An electron sits in a classical Wigner crystal, a triangular lattice held together by Coulomb repulsion. A longitudinal phonon with wave number $q=1.0\ \mathrm{µm^{-1}}$ shakes it while a grounded gate below is withdrawn in steps. The displacement amplitude stays fixed, and so does the wave's charge. The calculation assumes a uniform dielectric, an ideal gate and no pinning or damping.

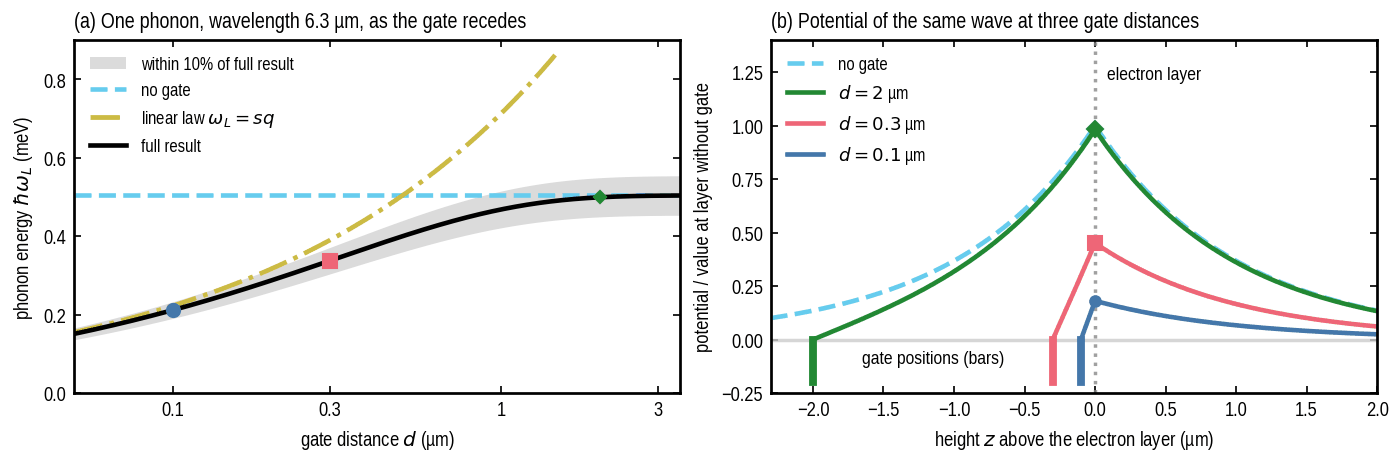

**Exercise.** Follow the electron as the gate moves from $d=0.1$ to $0.3$ µm.

1. Using panel (b) alone, find the factor by which its vibration frequency changes. Test your answer in panel (a).
2. Compare the change in restoring force with the change in $d$. Account for the result by working out how the wave's electric flux divides between the two sides of the layer.

**Solution.**

1. The smooth-field force on the electron is proportional to $q\phi_0$, where $\phi_0$ is the potential amplitude at the layer. The peak rises from about 0.18 (blue) to 0.45 (salmon), so the force grows by 2.5. Since $\omega^2$ is force per displacement and mass, the frequency grows by $\sqrt{2.5}\approx1.6$. The blue and salmon markers in panel (a) give $0.34/0.21\approx1.6$. The short-range lattice forces, left out here, matter little.

2. The distance triples, but the force grows only 2.5-fold. Above the layer the potential decays as $e^{-qz}$, so the upward field is $q\phi_0$: 0.18, then 0.45, in the panel's units per µm. Gauss's law fixes the total slope change at the layer by the wave's charge. The ungated curve, with slopes $\pm1$ there, sets it at 2. The upward share of the flux is therefore 9%, then 23%, leaving 91%, then 77%, directed at the gate.

   Across these narrow gaps the potential is nearly linear, so $\phi_0$ is roughly downward field times distance:

   $$3\times\frac{0.77}{0.91}\approx2.5.$$

   The layer and gate act as a capacitor that leaks more flux upward as it opens. Halve the height of the green diamond to see how close the leak has come to an even split at $d=2$ µm. From there, withdrawing the gate further can barely stiffen the electron's motion.